How much arsenic does the crystal trap when laser-melted silicon refreezes at 2 m/s?

QUESTION

I am modelling an anneal in which a laser pulse melts an arsenic-implanted silicon layer, and the melt then refreezes from below with a flat front moving at 2 m/s. For slow freezing I would set the arsenic concentration in the new crystal to k_e times that in the liquid at the front. For fast freezing I have been told to replace k_e by

k(V) = (k_e + V/V_D) / (1 + V/V_D).

Where does this law come from, what does the speed V_D stand for, and what does the law give at my front speed?

ANSWER

The law is a balance between two processes. The advancing front captures solute at the concentration of the liquid, and atomic exchange across the interface pulls the crystal back towards k_e. The six problems below build the balance and then put in your speed.

Notation and premises:

• C_S is the number of solute atoms per volume in the crystal formed at the front, and C_L is that in the liquid touching the front. The partition coefficient is k = C_S/C_L.
• k_e is the value of k at a front at rest in equilibrium, with 0 < k_e < 1.
• V > 0 is the speed of the front towards the liquid.
• The solute is dilute, so each solute atom jumps independently of the others.
• Both phases have the same number of atoms per volume, so the liquid is at rest relative to the crystal.
• Diffusion inside the crystal, behind its outermost layer, is neglected.

PROBLEM 1. The exchange flux

The outermost crystal layer has thickness λ. A solute atom in it changes places with a solvent atom of the liquid at the rate Γ_out. A solute atom in the adjacent liquid layer, also of thickness λ, makes the reverse exchange at the rate Γ_in. Find the net solute flux J from crystal to liquid, using k_e to eliminate Γ_in.

Solution. Per unit area the two layers hold λC_S and λC_L solute atoms. Hence

J = λ Γ_out C_S − λ Γ_in C_L.

At a resting front in equilibrium, J = 0 and C_S = k_e C_L. This requires Γ_in = k_e Γ_out. Take as a further premise that both rates keep these values when the front moves. With the definition

V_D = λ Γ_out

the flux becomes

J = V_D (C_S − k_e C_L).   (1)

So V_D is a speed: one layer thickness per mean exchange time 1/Γ_out. If an interface diffusivity is defined by D_i = λ² Γ_out, then V_D = D_i/λ.

PROBLEM 2. The moving front

Let the front advance steadily at speed V. Find k(V).

Solution. In unit time, unit area of the front converts a volume V of liquid into crystal. That liquid brings V C_L solute atoms, and the crystal keeps V C_S of them. The difference has to return to the liquid by exchange:

V (C_L − C_S) = J.   (2)

Insert (1) and collect the terms in C_S:

V C_L − V C_S = V_D C_S − V_D k_e C_L
(V + V_D) C_S = (V + k_e V_D) C_L.

Division by V_D C_L and by 1 + V/V_D gives

k(V) = (k_e + V/V_D) / (1 + V/V_D).   (3)

This is the dilute continuous-growth law. No property of the liquid far from the front enters it, because both (1) and (2) refer to the concentrations at the front.

PROBLEM 3. Reading the law

How far has k moved from k_e towards 1 at speed V? Which speed produces a chosen k?

Solution. Subtract k_e from (3):

k − k_e = (1 − k_e) (V/V_D) / (1 + V/V_D).

The fraction of the way from k_e to 1 is therefore

f = (k − k_e)/(1 − k_e) = V/(V + V_D).   (4)

It is 0 for V → 0, 1/2 at V = V_D, and it tends to 1 for V → ∞. The midpoint lies at V_D whatever the value of k_e, and there k = (1 + k_e)/2.

The remaining gap is 1 − k = (1 − k_e) V_D/(V + V_D). To halve it, the sum V + V_D must double. Solving (3) for the speed gives

V = V_D (k − k_e)/(1 − k),   k_e ≤ k < 1.   (5)

PROBLEM 4. The same law, one layer at a time

Suppose a patch of new crystal layer forms with the liquid's concentration C_L. It exchanges solute with the liquid until the next layer covers it, and then its concentration is frozen. C_L stays constant, and patches do not exchange solute with each other. Find k if

(a) every patch is exposed for the same time λ/V;
(b) an exposed patch is covered with constant probability V/λ per unit time.

Solution. By (1), the concentration C(t) of an exposed patch obeys

λ dC/dt = −V_D (C − k_e C_L),   C(0) = C_L,

and so

C(t)/C_L = k_e + (1 − k_e) exp(−V_D t/λ).

(a) Setting t = λ/V gives

k_step = k_e + (1 − k_e) exp(−V_D/V).

(b) The exposure times now have the probability density (V/λ) exp(−Vt/λ), whose mean is again λ/V. The crystal receives the average

k = k_e + (1 − k_e) ∫₀^∞ (V/λ) exp[−(V + V_D) t/λ] dt
  = k_e + (1 − k_e) V/(V + V_D),

which is (3) again, by (4).

The two cases have the same mean speed and the same exchange rate, yet different k. At V = V_D, case (a) has covered the fraction 0.368 of the way from k_e to 1, and case (b) has covered one half. For any V > 0 the inequality exp(u) > 1 + u, with u = V_D/V, gives k_step < k. The form of (3) thus depends on how layers are covered, as well as on the mean exposure time.

Case (b) also matches the balance in Problem 2. Covering at a constant rate selects exposed patches regardless of their age, so the mean concentration of the exposed layer equals that of the crystal being buried. One symbol C_S can therefore serve in both (1) and (2).

PROBLEM 5. The solute pushed ahead of the front

Far from the front the melt has concentration C_∞, and solute diffuses in it with constant diffusivity D_L. The melt is deep enough for a steady state. Find the concentration in the crystal, the profile in the liquid, and the excess solute per area ahead of the front.

Solution. Let x ≥ 0 be the distance from the front into the liquid, in the frame moving with the front. There the liquid flows towards the front at speed V. In a steady state the total solute flux towards the front is the same at every x and equals what the crystal takes up:

V C + D_L dC/dx = V C_S.

Far away C = C_∞ and dC/dx = 0, so C_S = C_∞. At the front C_L = C_S/k = C_∞/k. The solution is

C(x) = C_∞ + C_∞ (1/k − 1) exp(−V x/D_L).   (6)

Integrating the excess C − C_∞ over x gives, per unit area,

N = C_∞ (1/k − 1) D_L/V.   (7)

In this steady state the crystal has concentration C_∞ for any k. The value of k sets how much solute must pile up in the liquid to achieve it.

PROBLEM 6. A front at 2 m/s

Apply the law to a model of arsenic in silicon. The assumed parameters are k_e = 0.3, V_D = 0.5 m/s, λ = 0.25 nm and D_L = 10⁻⁴ cm²/s. The melt contains C_∞ = 10²⁰ cm⁻³ of solute. Find k, the exposure time of a layer, and the pile-up. Which speed would give k = 0.95?

Solution. The speed ratio is V/V_D = 4, and (3) gives

k = (0.3 + 4) / (1 + 4) = 0.860.

By (4), the front has taken k a fraction f = 0.800 of the way from k_e to 1.

The times show why. A layer is exposed for λ/V = 0.125 ns on average, whereas the mean exchange time is λ/V_D = 0.500 ns. The layer is usually buried before a solute atom in it has exchanged: for random covering, the probability that burial comes first is V/(V + V_D), which is f.

In the steady state of Problem 5, the liquid at the front holds C_L = C_∞/k = 1.16 × 10²⁰ cm⁻³. The pile-up decays over D_L/V = 5 nm. By (7) it contains

N = 8.14 × 10¹² cm⁻².

If k had stayed at k_e at the same speed, the pile-up would have been 1.17 × 10¹⁴ cm⁻², larger by a factor of 14.3.

For k = 0.95, equation (5) requires

V = 6.50 m/s.

The answer depends on the assumed V_D. With the other inputs unchanged:

V_D = 0.250 m/s gives k = 0.922
V_D = 0.5 m/s gives k = 0.860
V_D = 1 m/s gives k = 0.767

How much does the choice of V_D matter at different front speeds? The plot shows k from (3) against V for these three values of V_D, with k_e = 0.3 held fixed. Doubling V_D shifts the whole curve to twice the speed, so the curves are well separated at 2 m/s and draw together towards k_e for slow fronts and towards 1 for fast ones.

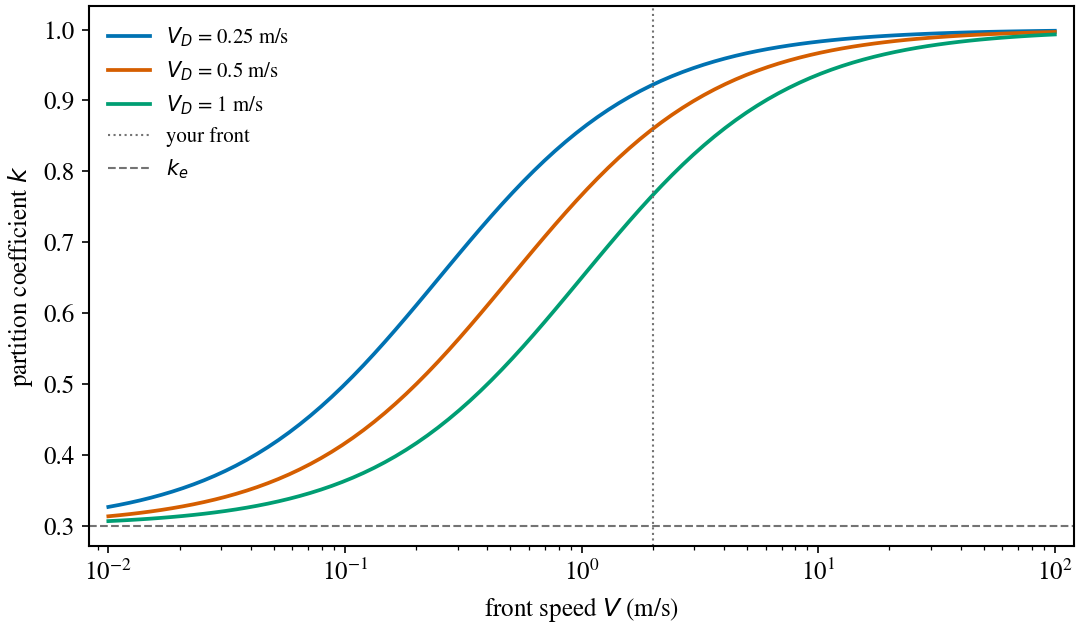

So for your front speed the model gives k = 0.860 in place of k_e = 0.3. This number belongs to the assumed parameters. To use the law for your own layer, insert your values of k_e and V_D into (3).